THE NAZAROV BOUNDARY CONDITION FOR ARBITRARY TRANSMISSION

Two metallic nodes, 1 on the left and 2 on the right, are joined by a short coherent connector whose channels have transmissions T_n. Each node is described by one isotropic quasiclassical Green function, g₁ or g₂. We shall show that the connector carries the matrix current

J = G_Q Σ_n 2T_n [g₁, g₂] / (4 + T_n({g₁, g₂} − 2)),   (1)

where G_Q = 2e²/h, [a, b] = ab − ba and {a, b} = ab + ba. At each "Predict", work out your own answer before reading on.

CONVENTIONS

The charge of the electron, sign included, is e, and the temperature is Θ. Currents are counted along x, from node 1 to node 2. The energy E is measured from the chemical potential of a node at zero voltage.

The Pauli matrices τ₁, τ₂, τ₃ act in Nambu (electron–hole) space, and Tr is the trace in that space. Green functions are also triangular 2 × 2 matrices in Keldysh space, with retarded and advanced blocks a^R and a^A on the diagonal and the Keldysh block a^K at the upper right. Matrix multiplication gives

(ab)^K = a^R b^K + a^K b^A,   (a⁻¹)^K = −(a^R)⁻¹ a^K (a^A)⁻¹.   (2)

With G the Nambu Green function multiplied on the right by τ₃, the Gor'kov equation reads

(Eτ₃ − P − H − Λ) G = 1.   (3)

Here H is the one-electron Hamiltonian measured from the chemical potential, and Λ is the impurity self-energy. The pair matrix for a gap Δ and a phase χ is P = iΔ(τ₂ cos χ + τ₁ sin χ). It anticommutes with τ₃ and obeys P² = −Δ².

PREMISES

Premise 1. The state is stationary, the pairing is singlet, and H is real and independent of spin. Each energy can therefore be treated separately, and H acts alike on all four Keldysh–Nambu components.

Premise 2. The connector is an elastic scatterer between two ideal leads. Each lead has N channels, with Fermi wave numbers k_n and velocities v_n, and the transmissions lie in 0 < T_n ≤ 1.

Premise 3. The connector is short: we take the limit in which |E| and Δ are small compared with ħ divided by the time spent in the scatterer and the adjoining stretches of lead. There we drop Eτ₃ and P from (3). Inside the scatterer we also set Λ = 0, so it is described by its normal-state transfer matrix at the Fermi energy.

Premise 4. The stretch of lead on side j merges into node j, where impurity scattering at the rate γ_j gives Λ = −(iħγ_j/2) g_j. The matrix g_j obeys the quasiclassical normalisation g_j² = 1. It is independent of channel and direction, and constant over many mean free paths ℓ = v_n/γ_j, with k_n ℓ ≫ 1.

Premise 5. The function G(x, x′) stays bounded as x moves away from the connector into either node.

STEP 1. REMOVE THE FAST OSCILLATIONS

Let s = +1 and s = −1 label the two directions of the wave vector. In a lead, write the element of G between channels n and m as

G_nm(x, x′) = −(i/ħ)(v_n v_m)^(−1/2) Σ_s,s′ exp(i s k_n x − i s′ k_m x′) W_ns,ms′(x, x′) s′.   (4)

The envelope W varies on the scale ℓ. It is a matrix in channel, direction and Keldysh–Nambu space, and the velocity factors normalise every wave to unit flux.

Predict: what is the order of the differential equation for W?

It is of first order. Since k_n ℓ ≫ 1, we drop the second derivative of the envelope, and −H acts on it as iħ s v_n ∂/∂x. The term −Λ adds iħγ_j g_j/2. Insert (4) into (3) and multiply by s s′. With Z the diagonal matrix whose entries are s, the result is

∂W/∂x + (Z g_j/2ℓ) W = δ(x − x′),   (5)

where a unit matrix is understood on the right.

STEP 2. SELECT THE DECAYING WAVES

The matrices Z and g_j act in different spaces, so they commute, and (Z g_j)² = 1. The eigenvalues of Z g_j are therefore +1 and −1.

Predict: which eigenvalue is allowed in node 1, and which in node 2?

Away from the source, a solution of (5) with eigenvalue +1 varies as exp(−x/2ℓ), and one with eigenvalue −1 varies as exp(+x/2ℓ). Premise 5 therefore selects Z g₁ = −1 to the left of the source and connector, and Z g₂ = +1 to their right. The mean free path has dropped out of both conditions, so it cannot enter the current.

STEP 3. DESCRIBE THE SOURCE BY ONE MATRIX

Place the source point x′ just to the left of the scatterer. Let W₊ and W₋ be the values of W at x = x′ + 0 and x = x′ − 0. Integrating (5) across x′ gives W₊ − W₋ = 1. Define Q = W₊ + W₋, so that

W₊ = (Q + 1)/2,   W₋ = (Q − 1)/2.   (6)

Predict: what is Q if there is no scatterer and g₁ = g₂ = g?

Step 2 then requires Z g W₊ = W₊ and Z g W₋ = −W₋. Subtracting these equations gives Z g = Q. The diagonal elements of Q are thus s g in a uniform node. In general we write them as s g_ns, which defines the quasiclassical function g_ns of channel n and direction s.

STEP 4. EXPRESS THE CURRENT THROUGH Q

The mean current is linear in G^K and weights each wave with its velocity s v_n. This velocity cancels the factor 1/v_n in (4), leaving the sum of s g_ns. We accordingly define the matrix current as

J = −G_Q tr Q = G_Q Σ_n (g_n− − g_n+).   (7)

The trace tr runs over channels and directions, so J remains a Keldysh–Nambu matrix.

The coefficient that links J^K to the electric current does not depend on the state, and we can read it off in a normal metal. There the upper Nambu entry of g_ns^K is 2(1 − 2f_ns), where f_ns is the occupation of the spin-up states. The upper entry of J^K is then 4G_Q Σ_n (f_n+ − f_n−), while the spin-up current is (e/h) ∫ dE Σ_n (f_n+ − f_n−). The ratio of the two prefactors is (e/h)/(4G_Q) = 1/(8e).

The lower Nambu entry describes spin-down electrons with energy and direction reversed, so it enters with the opposite sign. The electric current is

I = (1/8e) ∫ dE Tr(τ₃ J^K),   (8)

with the integral taken over all real E.

STEP 5. CARRY THE WAVES THROUGH THE SCATTERER

The transfer matrix M turns the amplitudes just left of the scatterer into those just right of it. By Premises 1 and 3 it acts as the unit matrix in Keldysh–Nambu space, so it commutes with g₁ and g₂. The flux carried by amplitudes u is u†Zu, and its conservation requires

M†ZM = Z,   that is,   M⁻¹ = Z M† Z.   (9)

Predict: to which matrices do the two conditions of Step 2 now apply?

The columns of W₋ run directly into node 1, so Z g₁ W₋ = −W₋. The columns of W₊ first cross the scatterer, so Z g₂ M W₊ = M W₊. Introduce

C₁ = Z g₁,   C₂ = M⁻¹ Z g₂ M = Z Y g₂,   Y = M†M,

where the second form of C₂ follows from (9). With (6), the two conditions become

(1 + C₁)(Q − 1) = 0,   (1 − C₂)(Q + 1) = 0.   (10)

STEP 6. SOLVE FOR Q

Predict: neither bracket on the left in (10) can be inverted, since each is twice a projector. How can the two equations be combined to give Q?

Expand them as Q + C₁Q = 1 + C₁ and Q − C₂Q = C₂ − 1, and subtract the second from the first. The isolated Q cancels:

(C₁ + C₂) Q = 2 + C₁ − C₂.   (11)

Now C₁ + C₂ = Z(g₁ + Y g₂) and C₁ − C₂ = Z(g₁ − Y g₂). Multiply (11) on the left by Z and use Z² = 1. Wherever the inverse exists,

Q = (g₁ + Y g₂)⁻¹ (2Z + g₁ − Y g₂).   (12)

The scatterer thus enters through the single Hermitian matrix Y.

STEP 7. PASS TO EIGENCHANNELS

The polar decomposition theorem states that a matrix obeying (9) can be written M = U′ exp(λX) U. The unitary matrices U and U′ mix channels without mixing directions, X exchanges the two directions, and λ is diagonal in the channels with entries λ_n ≥ 0.

In one eigenchannel, exp(λ_n X) has cosh λ_n on the diagonal and sinh λ_n off it. Send in a wave of unit amplitude from the left and none from the right. The reflected amplitude must be −tanh λ_n, and the transmitted amplitude is cosh λ_n − sinh λ_n tanh λ_n = 1/cosh λ_n. Hence T_n = 1/cosh²λ_n.

Predict: do U and U′ survive in tr Q?

They do not. The matrix U′ cancels in Y = U† exp(2λX) U. The matrix U commutes with Z, g₁ and g₂, so it acts on (12) as a similarity transformation and leaves tr Q unchanged. Each eigenchannel therefore contributes separately, with Y = exp(2λ_n X). The two eigenvalues of this matrix are q = exp(2λ_n) and 1/q, and

q + 1/q = 2 cosh 2λ_n = 4 cosh²λ_n − 2 = 4/T_n − 2.   (13)

STEP 8. TAKE THE TRACE

Work in the basis of eigenvectors of X, in which Y is diagonal. Since ZX = −XZ, the matrix Z exchanges these two eigenvectors and has no diagonal elements. The term 2Z in (12) therefore drops out of the trace. What remains is (g₁ + q g₂)⁻¹(g₁ − q g₂), plus the same expression with q replaced by 1/q.

Predict: how can g₁ + q g₂ be inverted when g₁ and g₂ do not commute?

Square it. The normalisation g₁² = g₂² = 1 gives

(g₁ + q g₂)² = 1 + q² + q{g₁, g₂},
(g₁ + q g₂)(g₁ − q g₂) = 1 − q² − q[g₁, g₂].

The anticommutator commutes with g₁, because g₁{g₁, g₂} and {g₁, g₂}g₁ both equal g₂ + g₁g₂g₁. For the same reason it commutes with g₂. We may therefore write it in a denominator without specifying an order. Divide the second line by the first and cancel a factor q:

(g₁ + q g₂)⁻¹(g₁ − q g₂) = (1/q − q − [g₁, g₂]) / (q + 1/q + {g₁, g₂}).   (14)

Replacing q by 1/q leaves the denominator unchanged and reverses the sign of 1/q − q. That term cancels in the sum, while the commutator doubles. With (13),

tr Q = −Σ_n 2[g₁, g₂] / (4/T_n − 2 + {g₁, g₂}).   (15)

Multiply numerator and denominator by T_n and insert the result into (7):

J = G_Q Σ_n 2T_n [g₁, g₂] / D_n,   D_n = 4 + T_n({g₁, g₂} − 2).

This is (1). It holds under Premises 1 to 5 at every energy at which the matrices D_n can be inverted.

Repeating the calculation at the right end exchanges the labels 1 and 2 and reverses x, with the same T_n. Each of these two changes reverses the sign of (1). The same J therefore flows at both ends: the whole matrix current is conserved across the connector.

STEP 9. CHECK THE NORMALISATION

For the applications we add one premise: each node is a reservoir in its own equilibrium. A superconducting node is at zero voltage and has the homogeneous BCS form

g^R or g^A = (Eτ₃ − P)/w,   w² = E² − Δ²,   Im w > 0,   (16)

with E → E + i0 for g^R and E → E − i0 for g^A. Its Keldysh block is g^K = (g^R − g^A) tanh(E/2k_BΘ). A normal node at voltage V has g^R = τ₃, g^A = −τ₃ and g^K = 2τ₃F. Here F is diagonal, with entries tanh((E − eV)/2k_BΘ) and tanh((E + eV)/2k_BΘ).

Predict: what becomes of D_n when both nodes are normal?

Rule (2) gives {g₁, g₂} = 2, so D_n = 4. It also gives [g₁, g₂]^K = 4(F₂ − F₁). Hence

J^K = 2G_N (F₂ − F₁),   G_N = G_Q Σ_n T_n.   (17)

Put node 1 at voltage V and node 2 at zero. Each of the two Nambu entries contributes twice the energy eV to the integral of Tr τ₃(F₂ − F₁), so (8) yields I = (1/8e)(2G_N) ∫ dE Tr τ₃(F₂ − F₁) = G_N V. This is the Landauer formula.

STEP 10. TAKE THE TUNNEL LIMIT

In a diffusive conductor where g varies slowly on the scale of ℓ, the Usadel matrix current is σ_N S g ∂g/∂x, with σ_N the normal conductivity and S the cross-section. In the normal state its Keldysh block is 2σ_N S ∂F/∂x, which has the normalisation of (17). Equating this current to J on each side turns (1) into a boundary condition for the Usadel equation.

Predict: what is left of that condition at first order in the T_n?

If T_n({g₁, g₂} − 2) is small compared with 4, then D_n → 4 and

σ_N S g ∂g/∂x = (G_N/2)[g₁, g₂].   (18)

This is the Kupriyanov–Lukichev condition. At this order the individual transmissions enter through their sum alone.

STEP 11. FIND THE BOUND STATES

Let both nodes be superconducting, with equal gaps Δ and the phase difference φ = χ₂ − χ₁. Multiplying the pair matrices gives {P₁, P₂} = −2Δ² cos φ and [P₁, P₂] = 2iΔ² τ₃ sin φ. In the retarded and advanced blocks, (16) then yields

{g₁, g₂} − 2 = 4Δ² sin²(φ/2)/w²,
[g₁, g₂] = 2τ₃ (E(P₁ − P₂) + iΔ² sin φ)/w².

Predict: at which energies does D_n vanish?

Substitution gives D_n = 4(E² − E_n²)/w², with

E_n = Δ √(1 − T_n sin²(φ/2)).   (19)

The factors w² cancel between numerator and denominator:

J^R = G_Q Σ_n T_n τ₃ (E(P₁ − P₂) + iΔ² sin φ)/(E² − E_n²),   E → E + i0.   (20)

The block J^A is the same function with E → E − i0. For 0 < φ < 2π the poles at E = ±E_n lie inside the gap. They are the Andreev bound states, one pair for each channel.

Predict: do the energies outside the gap contribute to the supercurrent?

By (2), the equilibrium form a^K = (a^R − a^A) tanh(E/2k_BΘ) survives sums, products and inverses, so J^K has this form too. Since (20) has no branch cut, J^R − J^A vanishes away from the poles, and the energies outside the gap contribute nothing.

The trace needed in (8) is Tr(τ₃J^R) = 2iG_Q Δ² sin φ Σ_n T_n/(E² − E_n²). The retarded minus the advanced value of 1/(E² − E_n²) is −(iπ/E_n)(δ(E − E_n) − δ(E + E_n)). Integrated with the hyperbolic tangent, this gives −(2πi/E_n) tanh(E_n/2k_BΘ). The prefactors combine to (1/8e)(2iG_Q)(−2πi) = e/2ħ, so

I = (eΔ²/2ħ) sin φ Σ_n (T_n/E_n) tanh(E_n/2k_BΘ).   (21)

At first order in T_n we may put E_n = Δ. At Θ = 0 the current is then proportional to sin φ, with the amplitude I_t = πG_N Δ/(2|e|).

STEP 12. FIND THE ANDREEV CONDUCTANCE

Now let node 1 be normal at voltage V and node 2 superconducting with χ₂ = 0. Take Θ = 0 and eV > 0, and let eV/Δ → 0.

For |E| > eV both nodes have the same distribution, so J^K is proportional to J^R − J^A. In each of these two blocks D_n is a multiple of the unit matrix and the commutator is off-diagonal. The trace in (8) therefore vanishes at these energies.

For |E| < eV we have F₁ = −τ₃, so g₁^K = −2. In the same window (16) tends to g₂^R = g₂^A = −τ₂, and g₂^K = 0.

Predict: does the tunnel form (18) carry any current in this window?

It carries none, because g₁^K commutes with τ₂ and so [g₁, g₂]^K = 0. The current comes from the Keldysh block of the denominator. The blocks needed are

[g₁, g₂]^A = −2iτ₁,   D_n^R = D_n^A = 4 − 2T_n,   D_n^K = 4T_n τ₂.

Using both parts of (2) and τ₂τ₁ = −iτ₃,

(D_n⁻¹[g₁, g₂])^K = (−4T_n τ₂)(−2iτ₁)/(4 − 2T_n)² = 2T_n τ₃/(2 − T_n)².

Hence Tr(τ₃J^K) = 8G_Q Σ_n T_n²/(2 − T_n)². Multiply by the width of the window, which is twice the energy eV, and by the factor 1/(8e) from (8). The linear conductance I/V is

G_A = (4e²/h) Σ_n T_n²/(2 − T_n)².   (22)

A channel conducts better than in the normal state when 2T_n²/(2 − T_n)² > T_n. This is equivalent to T_n² − 6T_n + 4 < 0, or T_n > 3 − √5 ≈ 0.764.

NUMERICAL ILLUSTRATION: AN ALUMINIUM BREAK JUNCTION WITH THREE CHANNELS

Model the junction at Θ = 0 by an assumed gap Δ = 0.2 meV and three assumed transmissions, T₁ = 0.9, T₂ = 0.4 and T₃ = 0.1. The numbers below belong to this model, and currents are given as magnitudes.

Predict: which channels gain conductance when one bank is normal and the other superconducting? With both banks superconducting, is the critical current above or below I_t?

Equations (22), (19) and (21) give, channel by channel:

Channel 1: contribution to G_A = 1.34 G_Q; E₁ at φ = π is 0.0632 meV; current at φ = π/2 is 29.5 nA.
Channel 2: contribution to G_A = 0.125 G_Q; E₂ at φ = π is 0.155 meV; current at φ = π/2 is 10.9 nA.
Channel 3: contribution to G_A = 0.00554 G_Q; E₃ at φ = π is 0.190 meV; current at φ = π/2 is 2.50 nA.

The first channel lies above the threshold 3 − √5 and gains conductance, while the other two lie below it and lose. The gain outweighs the losses: G_A = 1.47 G_Q, against G_N = 1.40 G_Q.

With both banks superconducting, E_n < Δ for 0 < φ < π, so every term of (21) exceeds its tunnel form. Maximising the sum over φ gives the critical current I_c = 45.8 nA, reached at φ = 0.629 π. The Kupriyanov–Lukichev condition with the same G_N gives I_t = 34.1 nA at φ = π/2. The critical current of the model junction is therefore 1.35 times the tunnel value.

The plot below shows the current (21) against φ at Θ = 0 and Δ = 0.2 meV, for each channel and for their sum, together with the tunnel form I_t sin φ for the same G_N. The sum and the tunnel form start with the same slope, because E_n = Δ at φ = 0, and separate as the bound states move into the gap. Channel 3, with T₃ = 0.1, is nearly sinusoidal, whereas channel 1, with T₁ = 0.9, peaks well beyond φ = π/2 and supplies most of the excess over the tunnel form.

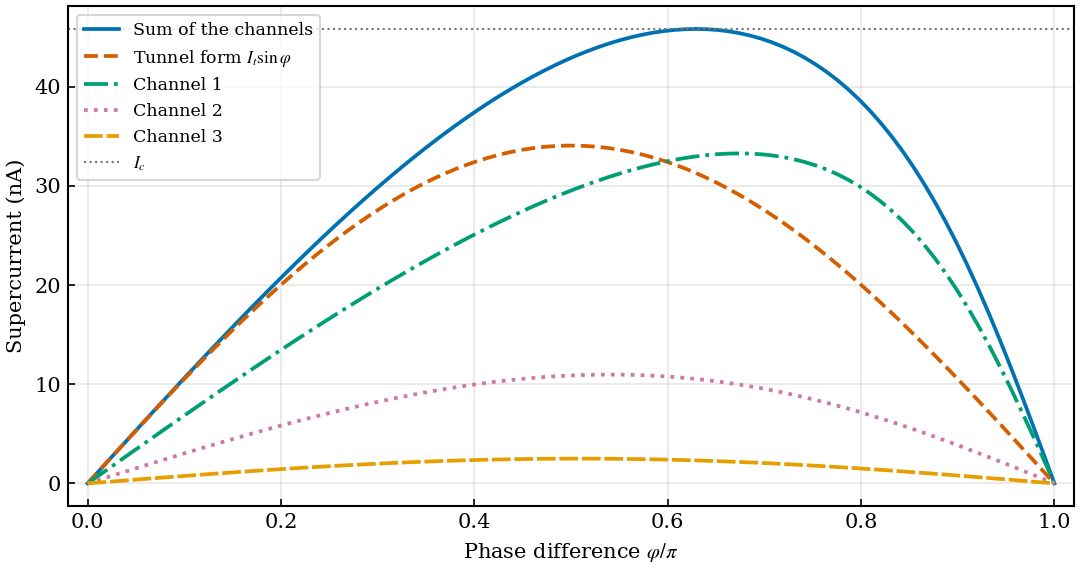

